Dear Clara,

For a model of your partly chlorinated silicon surface, the maximum of the SiCl$_2$ desorption rate tends to a chlorine coverage of $2/3$ under three conditions: bare sites are mixed randomly with the monochlorides, the silicon atom freed when a dichloride forms must escape to a bare site before the reaction reverses, and reversal is much faster than escape. Here are the premises of the model and the derivation.

\section*{Premises}

\begin{enumerate}
\item The surface is first covered by Cl and H, one atom per site, with a hydrogen fraction $h$. All H then leaves and takes no Cl with it. Each site is now either a monochloride, SiCl, or bare. The chlorine coverage is the fraction of sites that are SiCl,
\begin{equation}
\theta = 1-h .
\end{equation}
The sites are occupied independently of each other, each with probability $\theta$. This is what I mean by random mixing.

\item There are $\nu$ nearest-neighbour pairs of sites per unit area. A pair of monochlorides reacts at the rate $k_f$:
\begin{equation}
\mathrm{SiCl}+\mathrm{SiCl}\;\rightarrow\;\mathrm{SiCl_2}+\mathrm{Si}.
\end{equation}
The Si on the right is the freed atom. The rate $k_f$ counts both directions of chlorine transfer.

\item The freed atom has two possible fates. It can recombine with the dichloride at the rate $k_r$, which restores the original pair. Or it can jump to a bare site among $m$ acceptor sites, at the rate $k_e$ for each bare one. The acceptors lie outside the reacting pair, and their occupation stays fixed while the atom waits.

\item An escaped atom does not return, and the dichloride it leaves behind desorbs. Before the escape the dichloride does not desorb. There is no other source of SiCl$_2$.

\item The rate constants do not depend on $\theta$. Freed atoms and dichlorides are dilute, and they live briefly compared with the time in which $\theta$ changes. The desorption rate therefore equals the escape rate at the current $\theta$.
\end{enumerate}

\section*{From one attempt to the surface rate}

Suppose that $n$ of the $m$ acceptor sites are bare. The freed atom then disappears at the total rate $k_r+nk_e$, so it is still waiting at time $t$ with probability $\exp[-(k_r+nk_e)t]$. Multiplying by the escape rate $nk_e$ and integrating over time gives the probability that the attempt ends in escape:
\begin{equation}
p_n=\int_0^\infty nk_e\,e^{-(k_r+nk_e)t}\,dt
=\frac{nk_e}{k_r+nk_e}
=\frac{nr}{1+nr},
\qquad r=\frac{k_e}{k_r}.
\label{eq:branch}
\end{equation}

By random mixing, a given pair consists of two monochlorides with probability $\theta^2$. The acceptors are other sites, so their occupation is independent of the pair, and the averages multiply. The number of SiCl$_2$ molecules desorbed per unit area and time is
\begin{equation}
R(\theta)=\nu k_f\,\theta^2\,\langle p_n\rangle ,
\label{eq:rate}
\end{equation}
where $n$ follows the binomial distribution for $m$ sites, each bare with probability $1-\theta$. Its mean is
\begin{equation}
\langle n\rangle=m(1-\theta).
\label{eq:mean}
\end{equation}

\section*{Fast reversal}

Since $0\le n\le m$, the denominator in (\ref{eq:branch}) lies between $1$ and $1+mr$. Hence
\begin{equation}
\frac{nr}{1+mr}\le p_n\le nr .
\end{equation}
Averaging with (\ref{eq:mean}) and inserting the result in (\ref{eq:rate}) gives
\begin{equation}
\frac{R_0(\theta)}{1+mr}\le R(\theta)\le R_0(\theta),
\qquad
R_0(\theta)=\nu k_f\,mr\,\theta^2(1-\theta).
\label{eq:bounds}
\end{equation}
Fast reversal means $mr\ll1$. The two bounds then close on each other, and the rate becomes $R_0$. The factor $\theta^2$ counts the pairs that can react, and the factor $1-\theta$ counts the places to which the freed atom can go.

\section*{The maximum}

Let $g(\theta)=\theta^2(1-\theta)$ on $0\le\theta\le1$. Its derivative is
\begin{equation}
g'(\theta)=2\theta-3\theta^2=\theta(2-3\theta).
\end{equation}
This is positive for $0<\theta<2/3$ and negative for $2/3<\theta\le1$. The function therefore has a single maximum,
\begin{equation}
\theta_{\max}=\frac23,\qquad g(\theta_{\max})=\frac{4}{27}.
\label{eq:max}
\end{equation}
In terms of your preparation, $g=h(1-h)^2$, and the best hydrogen fraction is $h=1/3$.

The balance behind this number is visible in the logarithmic derivative,
\begin{equation}
\frac{g'}{g}=\frac{2}{\theta}-\frac{1}{1-\theta}.
\end{equation}
Adding chlorine raises the number of reactive pairs by the relative amount $2\,d\theta/\theta$ and lowers the number of acceptors by the relative amount $d\theta/(1-\theta)$. At $\theta=2/3$ the two are equal.

The maximum of the full rate $R$ also tends to $2/3$ when $mr\to0$. To see this, let $\theta_*$ be a coverage at which $R$ is largest. Then $R_0(\theta_*)\ge R(\theta_*)\ge R(2/3)$, and the lower bound in (\ref{eq:bounds}) gives
\begin{equation}
g(\theta_*)\ge\frac{4/27}{1+mr}.
\end{equation}
As $mr\to0$, $g(\theta_*)$ is forced up to the maximum of $g$. Since $g$ is continuous and has a single maximum, $\theta_*$ must approach $2/3$.

\section*{Two acceptor sites at finite reversal rate}

For $m=2$ the average can be written out. One acceptor is bare with probability $2\theta(1-\theta)$, and both are bare with probability $(1-\theta)^2$. Therefore
\begin{eqnarray}
\langle p_n\rangle
&=&2\theta(1-\theta)\frac{r}{1+r}+(1-\theta)^2\frac{2r}{1+2r}\nonumber\\
&=&\frac{2r(1-\theta)\,[\theta(1+2r)+(1-\theta)(1+r)]}{(1+r)(1+2r)}\nonumber\\
&=&\frac{2r(1-\theta)(1+r+r\theta)}{(1+r)(1+2r)} .
\end{eqnarray}
With (\ref{eq:rate}) the rate is
\begin{equation}
R(\theta)=R_0(\theta)\,\frac{1+r+r\theta}{(1+r)(1+2r)} .
\label{eq:two}
\end{equation}
Its dependence on $\theta$ is that of
\begin{equation}
\theta^2(1-\theta)(1+r+r\theta)=(1+r)\theta^2-\theta^3-r\theta^4 ,
\end{equation}
whose derivative is $\theta\,[2(1+r)-3\theta-4r\theta^2]$. The bracket falls steadily with $\theta$, from $2(1+r)$ at $\theta=0$ to $-1-2r$ at $\theta=1$. It has one zero in between, and this is the maximum:
\begin{equation}
\theta_*=\frac{-3+\sqrt{9+32r(1+r)}}{8r}
=\frac{4(1+r)}{3+\sqrt{9+32r(1+r)}} .
\label{eq:peak}
\end{equation}
Expanding to first order in $r$ gives
\begin{equation}
\theta_*=\frac23+\frac{2r}{27}+O(r^2),
\end{equation}
so a small finite escape ratio moves the maximum slightly towards higher chlorine coverage.

How far does the maximum move when reversal is no longer much faster than escape? The figure shows the rate for $m=2$, divided by $2\nu k_f r$, against the coverage in the limit $r\to0$ and at the fixed ratios $r=0.1$ and $r=1$. At $r=1$ the peak of this scaled rate is less than half as high as in the limit, yet it has moved only from $2/3$ to $\theta_*=0.693$.

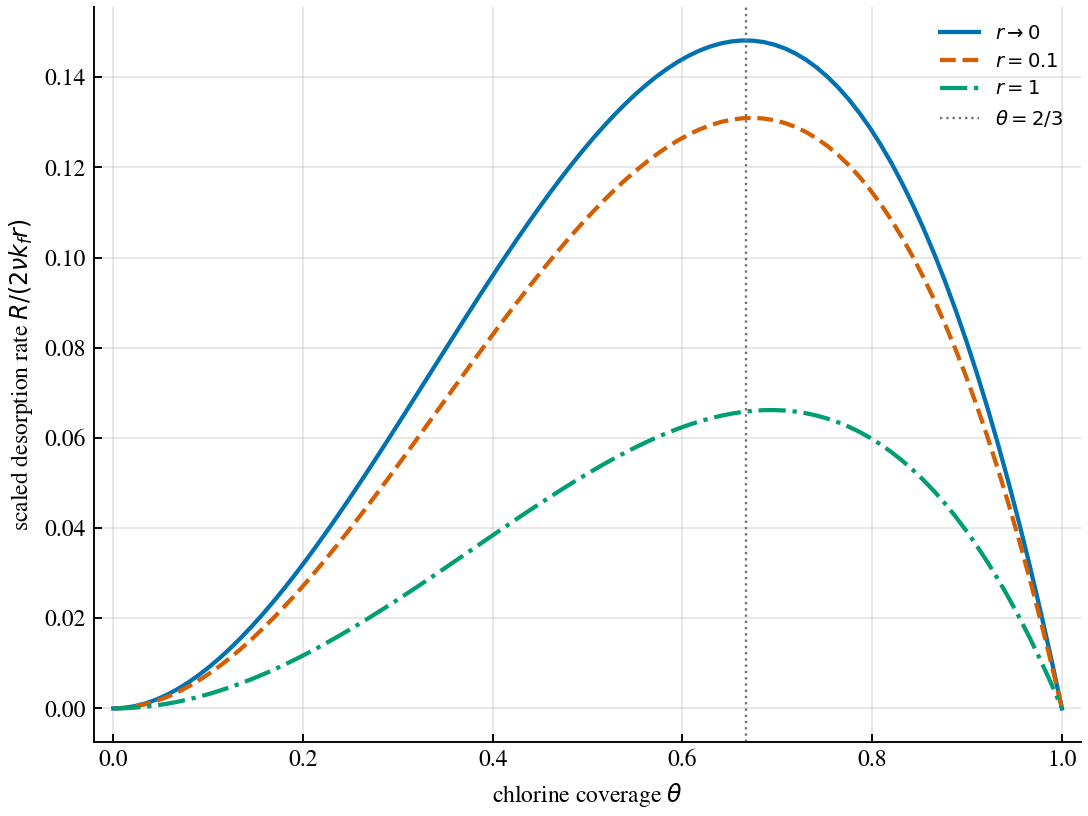

\section*{A numerical illustration}

Take a model silicon surface at 900 K from which all H has left. I assume $\nu=3$ nm$^{-2}$, $k_f=5$ s$^{-1}$ and $m=2$. I also assume equal prefactors for escape and reversal, with the escape barrier higher by $\Delta E=0.3$ eV. Then
\begin{equation}
r=e^{-\Delta E/k_BT}=0.0209 ,\qquad mr=0.0418 .
\end{equation}
Compare three preparations, with hydrogen fractions 0.1, $1/3$ and 0.6. The table gives the limiting rate $R_0$ from (\ref{eq:bounds}) and the full rate $R$ from (\ref{eq:two}), both in nm$^{-2}$\,s$^{-1}$.

\begin{center}
\begin{tabular}{cccc}
\hline
$h$ & $\theta$ & $R_0$ & $R$ \\
\hline
0.1 & 0.90 & 0.0508 & 0.0496 \\
$1/3$ & $2/3$ & 0.0929 & 0.0904 \\
0.6 & 0.40 & 0.0602 & 0.0582 \\
\hline
\end{tabular}
\end{center}

The middle preparation gives the highest rate of the three. It desorbs SiCl$_2$ at 1.82 times the rate of the chlorine-rich surface, although it carries less chlorine. It also exceeds the chlorine-poor surface, by a factor of 1.55. A surface with $h=0$ would give $R=0$ in this model, because the freed atom would have no bare site to reach.

For these parameters, (\ref{eq:peak}) puts the maximum of the full rate at $\theta_*=0.6682$, compared with 0.6667 in the limit of fast reversal. For this model surface, then, the preparation to aim for is close to one hydrogen atom for every two chlorine atoms before the hydrogen is removed.

Yours,

Martin